\section*{Mott variable-range hopping in a defective oxide}

\subsection*{Statement}

Let the defects of an oxide bind electrons in localised states whose amplitude decays with distance $r$ as $\exp(-r/b)$, and let these states have a constant density $g$, per unit volume and unit energy, within $\pm\Delta$ of the Fermi level. Electrons move between the states by thermally assisted tunnelling. Under premises P1--P5 below, a hop of range $R$ at temperature $T$ has a conductance proportional to $\exp[-\xi(R)]$, where
\begin{equation}
\xi(R)=\frac{2R}{b}+\frac{3}{4\pi R^{3}g\,k_BT}.
\label{eq:xi}
\end{equation}
The first term is the cost of tunnelling over the distance $R$. The second is the thermal cost of reaching a final state within that distance. The exponent has a single minimum, at the range
\begin{equation}
R_*=\left(\frac{9b}{8\pi g\,k_BT}\right)^{1/4},
\label{eq:R}
\end{equation}
and the ohmic conductivity is
\begin{equation}
\sigma=\sigma_0\exp\left(-\frac{8R_*}{3b}\right)
=\sigma_0\exp\left[-\left(\frac{T_0}{T}\right)^{1/4}\right],
\qquad
k_BT_0=\frac{512}{9\pi g b^{3}}.
\label{eq:mott}
\end{equation}
Thus $\ln(\sigma/\sigma_0)$ falls linearly with $T^{-1/4}$, with slope $-T_0^{1/4}$. The smallest exponent $\xi_*$, the range of the optimal hop and its energy $W_*$ are related by
\begin{equation}
\xi_*=\left(\frac{T_0}{T}\right)^{1/4},\qquad
R_*=\frac{3}{8}\,b\,\xi_*,\qquad
W_*=\frac{1}{4}\,k_BT\,\xi_*.
\label{eq:star}
\end{equation}
Equation~\eqref{eq:mott} is a bulk law. In a film of thickness $d$ it requires $R_*<d$, and the count of states on which it rests is recovered as $R_*/d\to0$. The other conditions are $\xi_*\gg4$, $W_*<\Delta$ and, in an electric field $F$, $qFR_*\ll k_BT$.

\subsection*{Conventions and premises}

The electron has charge $-q$ with $q>0$, and $k_B$ is Boltzmann's constant. Energies are measured from the equilibrium Fermi level. The localisation length $b$ is the decay length of the amplitude, so the probability density decays as $\exp(-2r/b)$. A localised state is called a site; site $i$ has energy $\varepsilon_i$ and lies at a distance $r_{ij}$ from site $j$.

\paragraph{P1. Sites.}
The sites are scattered independently and uniformly in space and in energy, with density $g$ for $|\varepsilon|\le\Delta$, through an unbounded isotropic medium. Each site is empty or holds one electron, and $g$ counts sites, with no further factor for spin. The parameters $g$, $b$ and $\Delta$ do not depend on temperature. The sites carry the whole current.

\paragraph{P2. Independent electrons.}
The energy of a site does not depend on the occupation of any site: the model contains neither a Coulomb interaction between sites nor a relaxation of the lattice. If $f_i$ is the mean occupation of site $i$, the probability that $i$ is occupied and $j$ is empty is $f_i(1-f_j)$.

\paragraph{P3. Rates.}
An electron on site $i$ passes to an empty site $j$ at the Miller--Abrahams rate
\begin{equation}
w_{ij}=\nu_0\exp\left(-\frac{2r_{ij}}{b}\right)
\exp\left[-\frac{\max(\varepsilon_j-\varepsilon_i,\,0)}{k_BT}\right],
\label{eq:rate}
\end{equation}
with a constant attempt frequency $\nu_0$. The first exponential is the square of the amplitude tail at $r_{ij}\gg b$. The second is the Boltzmann factor for taking the energy of an upward hop from the lattice, and equals unity for a downward hop.

\paragraph{P4. Small bias.}
The electrochemical potentials of two sites joined by a hop differ by much less than $k_BT$.

\paragraph{P5. Representative hop.}
A current path consists of many hops in series. They are represented by one hop of length $R$ that starts at the Fermi level and ends at an energy $W$ above it. Here $W$ is the width of the energy window that holds, on average, one site within the distance $R$. The range $R$ takes the value that makes the exponent of the hop conductance smallest. With $\xi_*$ this smallest exponent, $\sigma=\sigma_0\exp(-\xi_*)$, where the prefactor varies as a power of temperature, $\sigma_0\propto T^{-p}$. The premise leaves the size of $\sigma_0$ and the constant $p$ open.

\subsection*{Proof}

\paragraph{Step 1. A pair of sites acts as a conductance.}
By P2 the mean number of electrons passing from $i$ to $j$ per unit time is
\begin{equation}
\Gamma_{ij}=f_i(1-f_j)\,w_{ij}.
\label{eq:flux}
\end{equation}
Under bias, let $\varepsilon_i$ include the electrostatic energy of the electron, and define the electrochemical potential $\mu_i$ of the site by
\begin{equation}
f_i=\frac{1}{1+\exp[(\varepsilon_i-\mu_i)/k_BT]},
\qquad\mbox{so that}\qquad
\frac{f_i}{1-f_i}=\exp\left(\frac{\mu_i-\varepsilon_i}{k_BT}\right).
\label{eq:occ}
\end{equation}
In equilibrium every $\mu_i$ is zero and $f_i$ is the Fermi function. Since $\max(x,0)-\max(-x,0)=x$, the rates \eqref{eq:rate} obey detailed balance, $w_{ij}/w_{ji}=\exp[(\varepsilon_i-\varepsilon_j)/k_BT]$. The site energies therefore cancel from the ratio of the two opposite fluxes:
\begin{equation}
\frac{\Gamma_{ij}}{\Gamma_{ji}}
=\frac{f_i}{1-f_i}\,\frac{1-f_j}{f_j}\,\frac{w_{ij}}{w_{ji}}
=\exp\left(\frac{\mu_i-\mu_j}{k_BT}\right).
\label{eq:ratio}
\end{equation}
In equilibrium the two fluxes have a common value $\Gamma^0_{ij}$. Under bias the electric current from $i$ to $j$ is
\begin{equation}
I_{ij}=-q(\Gamma_{ij}-\Gamma_{ji})
=-q\,\Gamma_{ji}\left[\exp\left(\frac{\mu_i-\mu_j}{k_BT}\right)-1\right].
\end{equation}
By P4 the bracket may be expanded to first order. It vanishes at zero bias, so to this order the factor $\Gamma_{ji}$ takes its equilibrium value. With the site voltages $V_i=-\mu_i/q$,
\begin{equation}
I_{ij}=G_{ij}(V_i-V_j),\qquad G_{ij}=\frac{q^{2}}{k_BT}\,\Gamma^0_{ij}.
\label{eq:G}
\end{equation}
The oxide is thereby reduced to a network of conductances, one for each pair of sites.

\paragraph{Step 2. The exponent of the pair conductance.}
For either sign of $\varepsilon$, the Fermi function and its complement can be written
\begin{equation}
f(\varepsilon)=\frac{\exp[-\max(\varepsilon,0)/k_BT]}{1+\exp(-|\varepsilon|/k_BT)},
\qquad
1-f(\varepsilon)=\frac{\exp[-\max(-\varepsilon,0)/k_BT]}{1+\exp(-|\varepsilon|/k_BT)}.
\end{equation}
Insert these forms and the rate \eqref{eq:rate} into \eqref{eq:flux}. Three energies add in the exponent: $\max(\varepsilon_i,0)$ for finding $i$ occupied, $\max(-\varepsilon_j,0)$ for finding $j$ empty, and $\max(\varepsilon_j-\varepsilon_i,0)$ for the hop itself. On using $\max(x,0)=(|x|+x)/2$, the terms without absolute values cancel, and the sum is
\begin{equation}
E_{ij}=\frac{1}{2}\left(|\varepsilon_i|+|\varepsilon_j|+|\varepsilon_i-\varepsilon_j|\right).
\label{eq:E}
\end{equation}
The conductance \eqref{eq:G} becomes
\begin{equation}
G_{ij}=\frac{q^{2}\nu_0}{k_BT}\,C_{ij}\exp(-\xi_{ij}),
\qquad
\xi_{ij}=\frac{2r_{ij}}{b}+\frac{E_{ij}}{k_BT},
\label{eq:pair}
\end{equation}
where $1/C_{ij}=[1+\exp(-|\varepsilon_i|/k_BT)]\,[1+\exp(-|\varepsilon_j|/k_BT)]$. Each bracket lies between 1 and 2, so $C_{ij}$ lies between $1/4$ and 1 and shifts $\ln G_{ij}$ by at most $\ln4$. The unbounded dependence on distance and energy is contained in $\xi_{ij}$. For the representative hop of P5, $r_{ij}=R$, $\varepsilon_i=0$ and $\varepsilon_j=W$. Equation~\eqref{eq:E} then gives $E_{ij}=W$, and
\begin{equation}
\xi=\frac{2R}{b}+\frac{W}{k_BT}.
\label{eq:RW}
\end{equation}

\paragraph{Step 3. The energy that goes with a given range.}
By P1 the mean number of sites within a distance $R$ of the starting site, with energies between 0 and $W\le\Delta$, is
\begin{equation}
\mathcal{N}(R,W)=\int_0^{W}\!d\varepsilon\int_0^{R}4\pi r^{2}g\,dr
=\frac{4\pi}{3}R^{3}gW.
\label{eq:count}
\end{equation}
Because the sites are independent, their number follows a Poisson distribution, and the probability that there is none is $\exp(-\mathcal{N})$. A final state is thus unlikely to exist for $\mathcal{N}\ll1$ and likely to exist for $\mathcal{N}\gg1$. Premise P5 places the hop at the crossover $\mathcal{N}=1$, which gives
\begin{equation}
W(R)=\frac{3}{4\pi R^{3}g}.
\label{eq:W}
\end{equation}
A longer hop has more sites to choose from and so needs less energy. Substituting \eqref{eq:W} into \eqref{eq:RW} proves \eqref{eq:xi}.

\paragraph{Step 4. The optimal range.}
The first two derivatives of \eqref{eq:xi} are
\begin{equation}
\frac{d\xi}{dR}=\frac{2}{b}-\frac{9}{4\pi R^{4}g\,k_BT},
\qquad
\frac{d^{2}\xi}{dR^{2}}=\frac{9}{\pi R^{5}g\,k_BT}.
\label{eq:deriv}
\end{equation}
The second derivative is positive for all $R>0$, and $\xi$ grows without bound both as $R\to0$ and as $R\to\infty$. There is therefore one stationary point, and it is the global minimum. Setting the first derivative to zero gives $R_*^{4}=9b/(8\pi g\,k_BT)$, which is \eqref{eq:R}.

\paragraph{Step 5. The exponent at the optimum.}
Multiply the condition $d\xi/dR=0$ by $R_*/3$ and write $W_*=W(R_*)$. The result is
\begin{equation}
\frac{W_*}{k_BT}=\frac{3}{4\pi R_*^{3}g\,k_BT}=\frac{2R_*}{3b}.
\label{eq:third}
\end{equation}
At the optimum the thermal term is one third of the tunnelling term, and their sum is
\begin{equation}
\xi_*=\frac{2R_*}{b}+\frac{2R_*}{3b}=\frac{8R_*}{3b}.
\label{eq:sum}
\end{equation}
Tunnelling supplies three quarters of the exponent and thermal activation one quarter; these are the relations for $R_*$ and $W_*$ in \eqref{eq:star}. Raising \eqref{eq:sum} to the fourth power and inserting \eqref{eq:R} gives
\begin{equation}
\xi_*^{4}=\left(\frac{8}{3b}\right)^{4}\frac{9b}{8\pi g\,k_BT}
=\frac{512}{9\pi g b^{3}k_BT}=\frac{T_0}{T}.
\label{eq:fourth}
\end{equation}
With $\sigma=\sigma_0\exp(-\xi_*)$ from P5, this proves \eqref{eq:mott} and completes \eqref{eq:star}. The numerical coefficient in $k_BT_0$ is $512/(9\pi)=18.1$.

\subsection*{Consequences}

\paragraph{Temperature dependence.}
By \eqref{eq:star}, $R_*\propto T^{-1/4}$ and $W_*\propto T^{3/4}$: on cooling, the optimal hop becomes longer and its energy smaller. The prefactor of P5 is proportional to $\xi_*^{4p}$, so
\begin{equation}
\ln\sigma=\mathrm{const}+4p\ln\xi_*-\xi_*.
\end{equation}
Since $(\ln\xi_*)/\xi_*\to0$ as $T\to0$, the term in $T^{-1/4}$ dominates at low temperature for any fixed $p$. Because $\xi_*$ is proportional to the fourth root of $1/k_BT$, the local slope of an Arrhenius plot is
\begin{equation}
E_a=-\frac{d\ln\sigma}{d(1/k_BT)}=\frac{1}{4}k_BT\,\xi_*-p\,k_BT=W_*-p\,k_BT.
\label{eq:Ea}
\end{equation}
The exponential factor thus contributes an apparent activation energy equal to the energy of the optimal hop. The slope of $\ln(\sigma/\sigma_0)$ against $T^{-1/4}$ fixes the product $gb^{3}$, and a separate value of $b$ is needed to obtain $g$ or $R_*$ from it.

\paragraph{The power does not depend on the counting rule.}
If the rule $\mathcal{N}=1$ is replaced by $\mathcal{N}=B$ with a constant $B>0$, then $g$ is replaced by $g/B$ in \eqref{eq:W} and in all that follows. The range is multiplied by $B^{1/4}$ and $T_0$ by $B$, while the power $1/4$ is unchanged.

The same power follows from the whole network \eqref{eq:pair}. Choose a level $\xi$ with $\xi k_BT\le\Delta$ and keep the pairs with $\xi_{ij}\le\xi$. The triangle inequality applied to \eqref{eq:E} gives $E_{ij}\ge\max(|\varepsilon_i|,|\varepsilon_j|)$, so every site of such a pair has $|\varepsilon|\le\xi k_BT$. In the scaled distances $s_{ij}=2r_{ij}/(\xi b)$ and energies $u_i=\varepsilon_i/(\xi k_BT)$, a pair is kept when
\begin{equation}
s_{ij}+\frac{1}{2}\left(|u_i|+|u_j|+|u_i-u_j|\right)\le1.
\end{equation}
This condition contains no parameter. The sites concerned have $u$ uniform between $-1$ and $1$, and their number per unit scaled volume is
\begin{equation}
n=2\xi k_BT\,g\left(\frac{\xi b}{2}\right)^{3}=\frac{1}{4}\,g b^{3}k_BT\,\xi^{4}.
\label{eq:n}
\end{equation}
The statistics of the retained network therefore depend on $g$, $b$, $T$ and $\xi$ through the single number $n$. Suppose that, in place of the representative hop, the exponent of the conductivity is taken to be the lowest level $\xi_c$ at which the retained pairs form an unbounded cluster. This threshold is a pure number $n_c$, and \eqref{eq:n} gives $\xi_c=[4n_c/(gb^{3}k_BT)]^{1/4}$. The power $1/4$ and the combination $gb^{3}$ are the same as in \eqref{eq:mott}; the coefficient $512/(9\pi)$ belongs to P5.

\subsection*{Range of validity}

\paragraph{Large exponent.}
Premise P3 uses the tail of the localised state, which requires $R_*\gg b$. Separating the thermal term from the bounded factor $C_{ij}$ requires $W_*\gg k_BT$. By \eqref{eq:star}, both hold when $\xi_*\gg4$.

\paragraph{Constant density of states.}
The count \eqref{eq:count} requires $W_*<\Delta$. Solving $W_*=\frac{1}{4}k_BT_0^{1/4}T^{3/4}$ for the temperature turns this into
\begin{equation}
T<T_\Delta=\left(\frac{4\Delta}{k_B}\right)^{4/3}T_0^{-1/3}.
\label{eq:TD}
\end{equation}

\paragraph{Ohmic response.}
A representative hop along a uniform field $F$ spans a difference $qFR_*$ of electrochemical potential. For this hop P4 requires
\begin{equation}
F\ll F_T=\frac{k_BT}{qR_*}.
\label{eq:FT}
\end{equation}

\paragraph{Film thickness.}
The count \eqref{eq:count} uses a full sphere of radius $R$. In a film of thickness $d$, the part of the sphere outside the film holds no sites. A slice of the sphere at a normal distance $z$ from its centre has area $\pi(R^{2}-z^{2})$. For $|z|\le d$ it lies inside the film for a fraction $1-|z|/d$ of all starting depths, and for $|z|>d$ it lies outside. The available volume, averaged over the starting depth, is therefore
\begin{equation}
\bar\Omega(R)=2\int_0^{\min(R,d)}\pi(R^{2}-z^{2})\left(1-\frac{z}{d}\right)dz
=\begin{cases}
\dfrac{4\pi}{3}R^{3}\left(1-\dfrac{3R}{8d}\right), & R\le d,\\[2ex]
\pi d\left(R^{2}-\dfrac{d^{2}}{6}\right), & R\ge d.
\end{cases}
\label{eq:slab}
\end{equation}
For $R\le d$ the bulk count is reduced by the fraction $3R/(8d)$, which vanishes as $R/d\to0$. For $R>d$ the volume goes over to a growth as $R^{2}$, and the cubic law behind the power $1/4$ is lost. For conduction along a film with $R\gg d$, Step 3 gives $W=1/(\pi g dR^{2})$. The condition of Step 4 then reads $2/b=2/(\pi g d\,k_BTR^{3})$, and the smallest exponent is $3R/b=[27/(\pi g d\,b^{2}k_BT)]^{1/3}$, with the power $1/3$.

For conduction across the film, a hop with $R_*\ge d$ would span the whole thickness, contrary to the many hops in series of P5. Moreover, by \eqref{eq:pair}, two states at the Fermi level on opposite faces are joined by the exponent $2d/b$, which is smaller than $\xi_*$ as soon as $d<4R_*/3$. The inequality $R_*<d$ is thus a necessary condition for the bulk law in either direction. By \eqref{eq:star} it sets a lower limit on the temperature,
\begin{equation}
T>T_d=T_0\left(\frac{3b}{8d}\right)^{4}.
\label{eq:Td}
\end{equation}

\subsection*{Illustration: reduced TiO$_2$ at 80 K}

Take a film of reduced rutile TiO$_2$ of thickness $d=50$~nm at $T=80$~K, and model its defect states by P1--P5. The assumed parameters are $g=1.0 \times 10^{20}$~eV$^{-1}$\,cm$^{-3}$, $b=0.5$~nm and $\Delta=0.2$~eV. The results below are those of this model.

The compiled lattice constants of rutile are $a=4.59308$~\AA\ and $c=2.95889$~\AA\ (at 295~K; Burdett 1987), and its compiled transport gap is 3.05~eV (He 2017); they are used here without correction for temperature. The assumed band of sites, of width $2\Delta$, fits inside this gap. It holds $2g\Delta=4.0 \times 10^{19}$ sites per cm$^{3}$, or one site in $400$ unit cells of volume $a^{2}c$.

The thermal energy is $k_BT=6.89$~meV. Equations \eqref{eq:mott}, \eqref{eq:R}, \eqref{eq:sum} and \eqref{eq:W} give
\begin{equation}
T_0=1.68 \times 10^{7}\ \mathrm{K},\qquad
R_*=4.01\ \mathrm{nm},\qquad
\xi_*=21.4,\qquad
W_*=36.9\ \mathrm{meV}.
\end{equation}
Tunnelling contributes $2R_*/b=16.1$ to the exponent and activation $W_*/k_BT=5.35$. A sphere of radius $R_*$ holds on average $2\Delta/W_*=10.8$ sites of all energies, of which one lies in the window of width $W_*$.

The range is $8.03$ localisation lengths and the hop energy is more than five times $k_BT$. The energy $W_*$ is less than a fifth of $\Delta$, and the limit \eqref{eq:TD} is $T_\Delta=762$~K. The field scale \eqref{eq:FT} is $F_T=1.72$~mV/nm, so an ohmic response requires a voltage across the film well below $F_Td=85.9$~mV.

On cooling to 40~K the optimal range grows to $4.77$~nm and the exponent to $25.5$, so $\sigma/\sigma_0$ falls by a factor of $57$. A hop held at the range and energy that are optimal at 80~K would have its exponential factor reduced by the larger factor $210$. The difference is the gain from varying the range.

The minimum of $\xi(R)$ rises and moves to a longer range on cooling, because the thermal term grows while the tunnelling term stays the same. The figure shows the exponent \eqref{eq:xi} at 80 K and 40 K, together with its two terms at 80 K, for $g=1.0 \times 10^{20}$ eV$^{-1}$\,cm$^{-3}$ and $b=0.5$ nm. At the old optimum, $R=4.01$ nm, the colder curve stands at 26.8, and lengthening the hop to 4.77 nm lowers it to its minimum of 25.5.

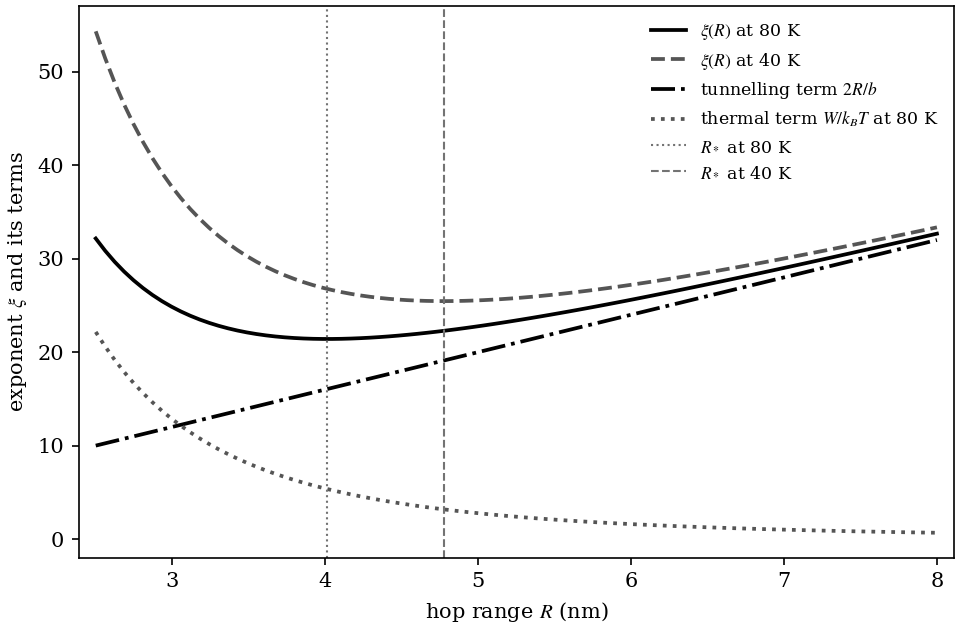

At 80~K the film is $12.5$ optimal ranges thick, and by \eqref{eq:slab} its faces remove $3.0$\% of the counted volume. The thickness condition is met. If the same model oxide is thinned to a gate dielectric of 3~nm, the limit \eqref{eq:Td} rises to $T_d=257$~K. At 80~K the range $R_*$ then exceeds the thickness, and the exponent for a single transition across the layer, $2d/b=12$, is smaller than $\xi_*$. The leakage of that layer lies outside the range of the bulk law \eqref{eq:mott}.